\paragraph{What is assumed.}
One electron moves under a real, Hermitian effective Hamiltonian $\hat h$, and its orbitals are sought in the form $\psi=c_1\chi_1+c_2\chi_2$. The functions $\chi_1$ and $\chi_2$ sit on two centres and are real, normalised and linearly independent. Write $H_{ij}=\langle\chi_i|\hat h|\chi_j\rangle$ and $S=\langle\chi_1|\chi_2\rangle$. The Cauchy--Schwarz inequality gives $|S|<1$, and we suppose $S\neq0$. The diagonal elements are inputs, measured from the vacuum level, the energy of an electron at rest far from the molecule. The off-diagonal element is postulated to follow the Wolfsberg--Helmholz rule
\begin{equation}
H_{12}=K\,S\,\frac{H_{11}+H_{22}}{2},
\label{eq:rule}
\end{equation}
with a real, dimensionless constant $K$.

\paragraph{Why the overlap may be taken positive.}
Replacing $\chi_2$ by $-\chi_2$ reverses both $S$ and $H_{12}$ and leaves the diagonal elements alone. The rule \eqref{eq:rule} is odd in $S$, so it holds for either choice of sign. We choose $0<S<1$. Until stated otherwise the centres are equivalent: with this choice of sign, reflection in the plane that bisects the bond exchanges $\chi_1$ and $\chi_2$, and
\begin{equation}
H_{11}=H_{22}=a<0,\qquad H_{12}=KSa .
\end{equation}

\paragraph{Where the overlap enters the eigenvalue problem.}
Let $\mathbf I$ be the unit matrix and $\mathbf X$ the matrix that exchanges the centres. The Hamiltonian and overlap matrices are
\begin{equation}
\mathbf H=a\,\mathbf I+KSa\,\mathbf X,\qquad
\mathbf S=\mathbf I+S\,\mathbf X,\qquad
\mathbf X=\begin{pmatrix}0&1\\1&0\end{pmatrix}.
\label{eq:matrices}
\end{equation}
For the coefficient column $\mathbf c$ the squared norm of $\psi$ is $\mathbf c^{T}\mathbf S\mathbf c$. It is positive for $\mathbf c\neq0$, since $\mathbf S$ has the eigenvalues $1\pm S$. The energy and its gradient are
\begin{equation}
E(\mathbf c)=\frac{\mathbf c^{T}\mathbf H\mathbf c}{\mathbf c^{T}\mathbf S\mathbf c},\qquad
\nabla_{\mathbf c}E=\frac{2\,(\mathbf H\mathbf c-E\,\mathbf S\mathbf c)}{\mathbf c^{T}\mathbf S\mathbf c}.
\end{equation}
The stationary orbitals therefore solve
\begin{equation}
\mathbf H\mathbf c=E\,\mathbf S\mathbf c .
\label{eq:secular}
\end{equation}
The overlap appears twice: on the left through the postulate, and on the right through the norm.

\paragraph{No determinant is needed.}
Both matrices in \eqref{eq:matrices} are combinations of $\mathbf I$ and $\mathbf X$. The columns $\mathbf e_\pm=(1,\pm1)^{T}$ satisfy $\mathbf X\mathbf e_\pm=\pm\mathbf e_\pm$, and hence
\begin{equation}
\mathbf H\mathbf e_\pm=a(1\pm KS)\,\mathbf e_\pm,\qquad
\mathbf S\mathbf e_\pm=(1\pm S)\,\mathbf e_\pm .
\end{equation}
They solve \eqref{eq:secular}, with $E$ equal to the quotient of the two factors, and a problem of dimension two has no further independent solution. Since $\mathbf e_\pm^{T}\mathbf S\mathbf e_\pm=2(1\pm S)$, the levels and normalised orbitals are
\begin{equation}
E_\pm=a\,\frac{1\pm KS}{1\pm S},\qquad
\psi_\pm=\frac{\chi_1\pm\chi_2}{\sqrt{2(1\pm S)}} .
\label{eq:levels}
\end{equation}
The label $\pm$ is the parity under the reflection. Which level lies lower has yet to be decided.

\paragraph{The coupling that splits the levels is not $H_{12}$.}
Subtract $a$ from \eqref{eq:levels} over the common denominator. The numerator becomes $a(1\pm KS-1\mp S)=\pm aS(K-1)$, so the shifts are
\begin{equation}
\Delta_\pm=E_\pm-a=\pm\frac{aS(K-1)}{1\pm S}=\pm\frac{\beta}{1\pm S},
\label{eq:shifts}
\end{equation}
where
\begin{equation}
\beta=H_{12}-aS=aS(K-1).
\label{eq:beta}
\end{equation}
To see what $\beta$ is, remove from $\chi_2$ its component along $\chi_1$. The remainder $\chi_2-S\chi_1$ is orthogonal to $\chi_1$, and $\langle\chi_1|\hat h|\chi_2-S\chi_1\rangle=H_{12}-Sa=\beta$. Thus $\beta$ couples $\chi_1$ to the part of $\chi_2$ that is new. In matrix form,
\begin{equation}
\mathbf H=a\,\mathbf S+\beta\,\mathbf X .
\label{eq:split}
\end{equation}
At $K=1$ the second term is absent. Every combination of $\chi_1$ and $\chi_2$ then has the energy $a$, although $H_{12}=aS$ is not zero.

\paragraph{Which orbital deserves the name bonding.}
Put two electrons in $\psi_\pm$ and compare their density with that of one electron in each of $\chi_1$ and $\chi_2$:
\begin{equation}
\Delta n_\pm=2\psi_\pm^2-\chi_1^2-\chi_2^2
=\pm\frac{2\chi_1\chi_2-S(\chi_1^2+\chi_2^2)}{1\pm S}.
\end{equation}
The numerator integrates to $2S-2S=0$, so this is a rearrangement of charge. On the bisecting plane the reflection symmetry gives $\chi_1=\chi_2\equiv\chi$, and there
\begin{equation}
\Delta n_+=2\chi^2\,\frac{1-S}{1+S}\ge0,\qquad
\Delta n_-=-2\chi^2\le0 .
\end{equation}
The even orbital adds density on the plane between the centres, and the odd orbital has a node there. We call $\psi_+$ bonding and $\psi_-$ antibonding on this ground, which makes no reference to $K$.

\paragraph{Why bonding needs $K>1$.}
From \eqref{eq:shifts} the signed gap is
\begin{equation}
G=E_--E_+=-\frac{2\beta}{1-S^2}=\frac{2|a|S(K-1)}{1-S^2}.
\label{eq:gap}
\end{equation}
The bonding orbital is the lower one if and only if $\beta<0$, and for $a<0$ and $S>0$ this means $K>1$. A negative $H_{12}$ is not enough: the condition is $H_{12}<aS$. For $0<K<1$ the element $H_{12}$ is negative, yet $\beta$ is positive and the order is inverted. One level still lies below $a$ in that case, but it belongs to the orbital with the node.

\paragraph{Why the antibonding level rises more than the bonding level falls.}
Take $K>1$, so that $\Delta_+<0<\Delta_-$. Dividing the two shifts removes $\beta$:
\begin{equation}
\frac{\Delta_-}{|\Delta_+|}=\frac{1+S}{1-S}>1 .
\label{eq:ratio}
\end{equation}
Neither $K$ nor $a$ survives, so the asymmetry comes from the normalisation. Indeed, by \eqref{eq:split} a normalised orbital has the energy $a+2\beta c_1c_2$. The overlap adds to the norm of $\chi_1+\chi_2$ and subtracts from that of $\chi_1-\chi_2$. The odd orbital therefore needs the larger coefficients, with $2|c_1c_2|=1/(1-S)$ against $1/(1+S)$, and the same $\beta$ moves it further.

\paragraph{What the asymmetry does to filled levels.}
For occupations $f_+$ and $f_-$ define $W(f_+,f_-)=f_+\Delta_++f_-\Delta_-$. This is the sum of the occupied one-electron levels, measured from the same number of electrons at the energy $a$. Inserting \eqref{eq:shifts} gives
\begin{equation}
W(2,0)=\frac{2\beta}{1+S},\qquad
W(2,1)=\frac{\beta\,(1-3S)}{1-S^2},\qquad
W(2,2)=2W(1,1)=-\frac{4\beta S}{1-S^2}.
\label{eq:sums}
\end{equation}
For $\beta<0$, two electrons in the bonding orbital lower the sum. With a third electron a net lowering remains if $S<1/3$. Equal occupation of both orbitals, by one electron each or by two, raises the sum above its value for the uncoupled centres.

\paragraph{What a change of the energy zero ought to do.}
Add a constant $U\neq0$ to every energy, so that the vacuum level lies at $U$. The operator becomes $\hat h+U$, and its matrix elements become $H_{ij}+U\langle\chi_i|\chi_j\rangle$. The matrix added is thus $U\mathbf S$, which has off-diagonal elements. Equation \eqref{eq:secular} turns into
\begin{equation}
(\mathbf H+U\mathbf S)\,\mathbf c=(E+U)\,\mathbf S\mathbf c .
\label{eq:rigid}
\end{equation}
Both levels move by $U$, and the orbitals and the gap are unchanged. So is $\beta$, because $(H_{12}+US)-(a+U)S=H_{12}-aS$.

\paragraph{What the rule does instead.}
Now feed the shifted diagonal elements $a+U$ into \eqref{eq:rule} and keep $K$ fixed. The off-diagonal element comes out as
\begin{equation}
KS(a+U)=H_{12}+US+US(K-1).
\end{equation}
The first two terms are those required by \eqref{eq:rigid}. The third is added to $\beta$. The levels follow from \eqref{eq:levels} with $a+U$ in place of $a$:
\begin{equation}
E_\pm(U)=(a+U)\,\frac{1\pm KS}{1\pm S}
=E_\pm+U\pm\frac{US(K-1)}{1\pm S}.
\label{eq:nonrigid}
\end{equation}
Since $U$ and $S$ are not zero, the shift is rigid if and only if $K=1$, which is the value at which the levels do not split. The gap becomes
\begin{equation}
G(U)=G\left(1+\frac{U}{a}\right).
\label{eq:gapU}
\end{equation}
For $K>1$ it shrinks linearly as $U$ grows, closes at $U=|a|$, and is negative beyond that point. A value of $K$ therefore defines a model together with the energy zero to which it refers.

\paragraph{How to carry the rule to another zero.}
Let $E_0$ be the vacuum level on the scale in use, and let $\bar a=(H_{11}+H_{22})/2$ on that scale. Apply \eqref{eq:rule} to energies measured from $E_0$, then return to the scale in use by adding $E_0\mathbf S$:
\begin{equation}
H_{12}=S\,\bigl[E_0+K(\bar a-E_0)\bigr].
\label{eq:covariant}
\end{equation}
Adding $U$ to both $\bar a$ and $E_0$ now adds $US$ to $H_{12}$, as \eqref{eq:rigid} demands. For equivalent centres one may instead keep the form \eqref{eq:rule} and change the constant so that $\beta$ is preserved. The condition $(a+U)(K_U-1)=a(K-1)$ gives
\begin{equation}
K_U=1+(K-1)\,\frac{a}{a+U},\qquad U\neq-a .
\label{eq:KU}
\end{equation}

\paragraph{What a self-consistent calculation receives from the guess.}
Let a closed-shell Hartree--Fock iteration in the same two-function basis start from the density matrix $\mathbf P=2\mathbf c\mathbf c^{T}$ of the lower guess orbital. By \eqref{eq:levels} the two candidates are
\begin{equation}
\mathbf P_\pm=\frac{\mathbf I\pm\mathbf X}{1\pm S}.
\label{eq:density}
\end{equation}
From $\mathbf X^2=\mathbf I$ we get $\mathbf P_\pm\mathbf S=\mathbf I\pm\mathbf X$. Both candidates thus have the right electron count, $\mathrm{tr}(\mathbf P_\pm\mathbf S)=2$, and both obey the closed-shell condition $\mathbf P_\pm\mathbf S\mathbf P_\pm=2\mathbf P_\pm$. Neither contains $K$ or $a$. These parameters act through the sign of $\beta$, which selects $\mathbf P_+$ when negative and $\mathbf P_-$ when positive.

Suppose that the external potential shares the reflection symmetry. The reflection takes $\psi_\pm$ into $\pm\psi_\pm$, so it leaves the Coulomb and exchange operators built from either orbital unchanged. The Fock matrix of either candidate then has equal diagonal elements, $\mathbf F=F_{11}\mathbf I+F_{12}\mathbf X$. All combinations of $\mathbf I$ and $\mathbf X$ commute, and therefore
\begin{equation}
\mathbf F\mathbf P_\pm\mathbf S-\mathbf S\mathbf P_\pm\mathbf F=0 .
\label{eq:residual}
\end{equation}
This is the stationarity condition of Hartree--Fock theory. An inverted guess, with both electrons in the antibonding orbital, meets it at the first step just as the bonding guess does. A vanishing commutator consequently cannot show that the guess chose the bonding orbital.

\paragraph{With unequal centres the energy zero also changes the orbitals.}
For this comment drop the reflection symmetry and set $H_{11}=\bar a-\delta$ and $H_{22}=\bar a+\delta$, with $\delta>0$. With $\mathbf Z=\mathrm{diag}(1,-1)$ the rule gives
\begin{equation}
\mathbf H=\bar a\,\mathbf S+\beta\,\mathbf X-\delta\,\mathbf Z,\qquad \beta=\bar aS(K-1).
\end{equation}
Pass to the symmetrically orthogonalised (L\"owdin) basis with $\mathbf A=\mathbf S^{-1/2}=p\,\mathbf I+q\,\mathbf X$, where $p\pm q=(1\pm S)^{-1/2}$. Because $\mathbf A$ commutes with $\mathbf X$, we have $\mathbf A\mathbf X\mathbf A=\mathbf X\mathbf S^{-1}=(\mathbf X-S\,\mathbf I)/(1-S^2)$. Because $\mathbf X$ and $\mathbf Z$ anticommute, $\mathbf A\mathbf Z\mathbf A=(p^2-q^2)\mathbf Z=\mathbf Z/\sqrt{1-S^2}$. Hence
\begin{equation}
\mathbf A\mathbf H\mathbf A=\left(\bar a-\frac{\beta S}{1-S^2}\right)\mathbf I+\frac{\mathbf T}{1-S^2},\qquad
\mathbf T=\beta\,\mathbf X-\delta\sqrt{1-S^2}\,\mathbf Z .
\end{equation}
The matrix $\mathbf T$ is traceless and its square is $D^2\mathbf I$, with $D=\sqrt{\beta^2+\delta^2(1-S^2)}$. Its eigenvalues are $\mp D$, so the lower and upper levels are $\bar a+(-\beta S\mp D)/(1-S^2)$. The projector on the lower one is $(\mathbf I-\mathbf T/D)/2$. With two electrons in that level, the populations of the two orthogonalised functions differ by
\begin{equation}
N_1-N_2=\mathrm{tr}\bigl[(\mathbf I-\mathbf T/D)\,\mathbf Z\bigr]
=\frac{2\delta\sqrt{1-S^2}}{\sqrt{\beta^2+\delta^2(1-S^2)}} .
\end{equation}
Using \eqref{eq:rule} with a shifted zero leaves $\delta$ alone and replaces $\beta$ by $\beta+US(K-1)$. For $K\neq1$ the polarity of the starting density thus varies with $U$. The form \eqref{eq:covariant} removes this dependence.

\paragraph{The overlap of a $\pi$ bond.}
Return to equivalent centres, a distance $R$ apart on the $z$ axis. Take the normalised Slater $2p$ functions $\chi_i=(\zeta^5/\pi)^{1/2}\,x\,e^{-\zeta r_i}$, where $r_i$ is the distance from centre $i$. The reflection exchanges them, as required. Use the spheroidal coordinates $\lambda=(r_1+r_2)/R$ and $\mu=(r_1-r_2)/R$ with the azimuth $\varphi$, in which
\begin{equation}
x^2=\frac{R^2}{4}(\lambda^2-1)(1-\mu^2)\cos^2\varphi,\qquad
dV=\frac{R^3}{8}(\lambda^2-\mu^2)\,d\lambda\,d\mu\,d\varphi .
\end{equation}
The azimuthal integral gives $\pi$. With $\rho=\zeta R$,
\begin{equation}
S=\left(\frac{\rho}{2}\right)^{5}\int_1^\infty d\lambda\,(\lambda^2-1)\,e^{-\rho\lambda}\int_{-1}^{1}d\mu\,(1-\mu^2)(\lambda^2-\mu^2).
\end{equation}
The inner integral is $4(5\lambda^2-1)/15$. Substituting $\lambda=1+t$ and using $\int_0^\infty t^m e^{-\rho t}dt=m!/\rho^{m+1}$ gives
\begin{equation}
\begin{aligned}
S&=\frac{\rho^5e^{-\rho}}{120}\int_0^\infty\bigl(8t+24t^2+20t^3+5t^4\bigr)e^{-\rho t}\,dt\\
&=e^{-\rho}\left(1+\rho+\frac{2\rho^2}{5}+\frac{\rho^3}{15}\right).
\end{aligned}
\label{eq:overlap}
\end{equation}
This is positive at every distance, in agreement with the sign convention.

\paragraph{Numbers for the $\pi$ bond of ethylene.}
Model the bond by two electrons in two carbon $2p$ functions perpendicular to the molecular plane, with the given level $a=-11.4$~eV. Assume a distance $R=1.35$~\AA, an exponent $\zeta=1.6/a_0$, where $a_0$ is the Bohr radius, and $K=1.75$. The results are those of this model.

Here $\rho=4.08$, and \eqref{eq:overlap} gives $S=0.275$. The rule yields $H_{12}=-5.48$~eV. Of this, $aS=-3.13$~eV produces no splitting, and the effective coupling is $\beta=-2.35$~eV. The levels are
\begin{equation}
E_+=-13.24\ \mathrm{eV},\qquad E_-=-8.16\ \mathrm{eV}.
\end{equation}
The bonding level falls by $1.84$~eV and the antibonding level rises by $3.24$~eV, in the ratio $1.76$ of \eqref{eq:ratio}. By \eqref{eq:sums}, the bonding pair has $W(2,0)=-3.69$~eV, while promoting one electron gives $W(1,1)=+1.40$~eV. The starting density matrix is $\mathbf P_+$, with all four elements equal to $0.784$.

The table shows the same bond when \eqref{eq:rule} is applied at fixed $K$ with the vacuum level placed at $U$. All entries are in eV and follow from \eqref{eq:nonrigid} and \eqref{eq:gapU}. A rigid shift would leave the last three columns the same in every row.

\begin{center}
\begin{tabular}{rrrrr}
\hline
$U$ & $a+U$ & $E_+(U)-U$ & $E_-(U)-U$ & $G(U)$\\
\hline
$0$ & $-11.4$ & $-13.24$ & $-8.16$ & $5.08$\\
$5$ & $-6.4$ & $-12.43$ & $-9.58$ & $2.85$\\
$15$ & $3.6$ & $-10.82$ & $-12.42$ & $-1.60$\\
\hline
\end{tabular}
\end{center}

At $U=5$~eV the gap has shrunk, but the order of the levels is kept and the guess is still $\mathbf P_+$. At $U=15$~eV the order is inverted, and the guess is $\mathbf P_-$, the doubly occupied $\pi^*$ orbital, which also satisfies \eqref{eq:residual}. Replacing $K$ according to \eqref{eq:KU}, by $2.34$ in the first case and by $-1.38$ in the second, restores the gap of $5.08$~eV and the bonding starting density in both.

The levels that \eqref{eq:rule} gives at fixed $K$ are compared with those of a rigid shift in the figure, which shows $E_\pm(U)-U$ against $U$ for $a=-11.4$~eV, $S=0.275$ and $K=1.75$. A rigid shift, as produced by \eqref{eq:covariant}, keeps the levels on the horizontal lines, whereas at fixed $K$ they approach each other linearly and cross at $U=|a|=11.4$~eV. Beyond that point the antibonding orbital lies lower, and the guess changes from $\mathbf P_+$ to $\mathbf P_-$.

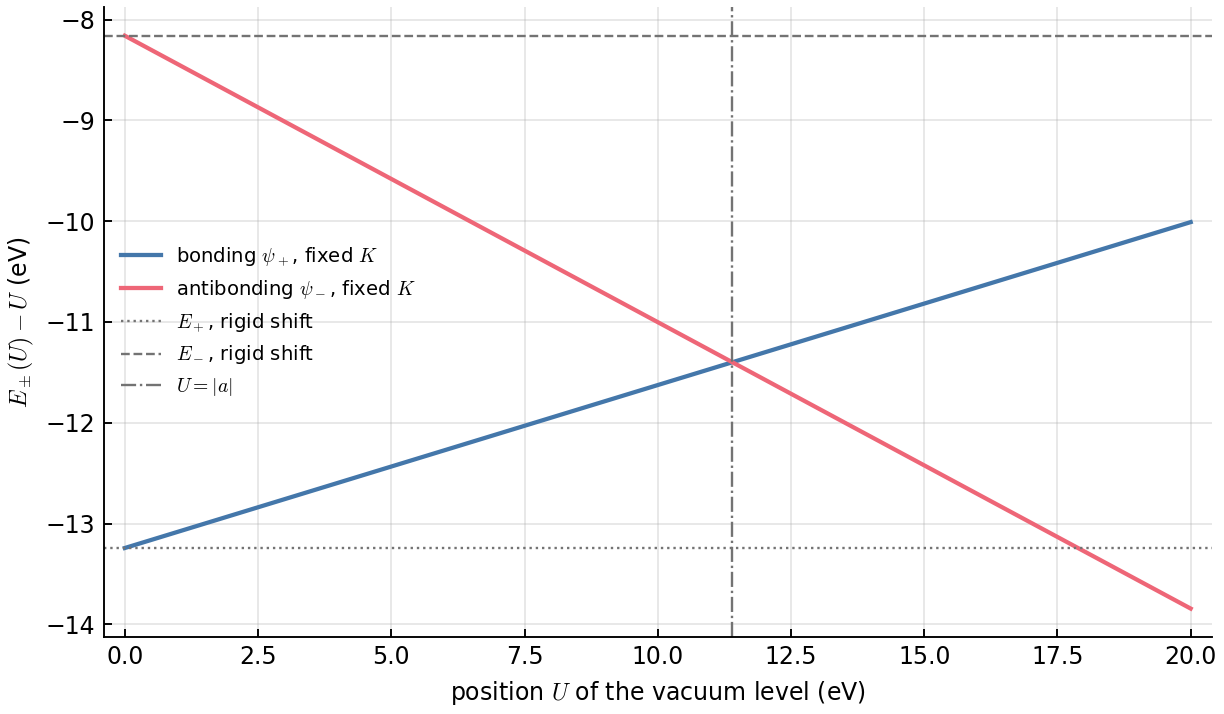

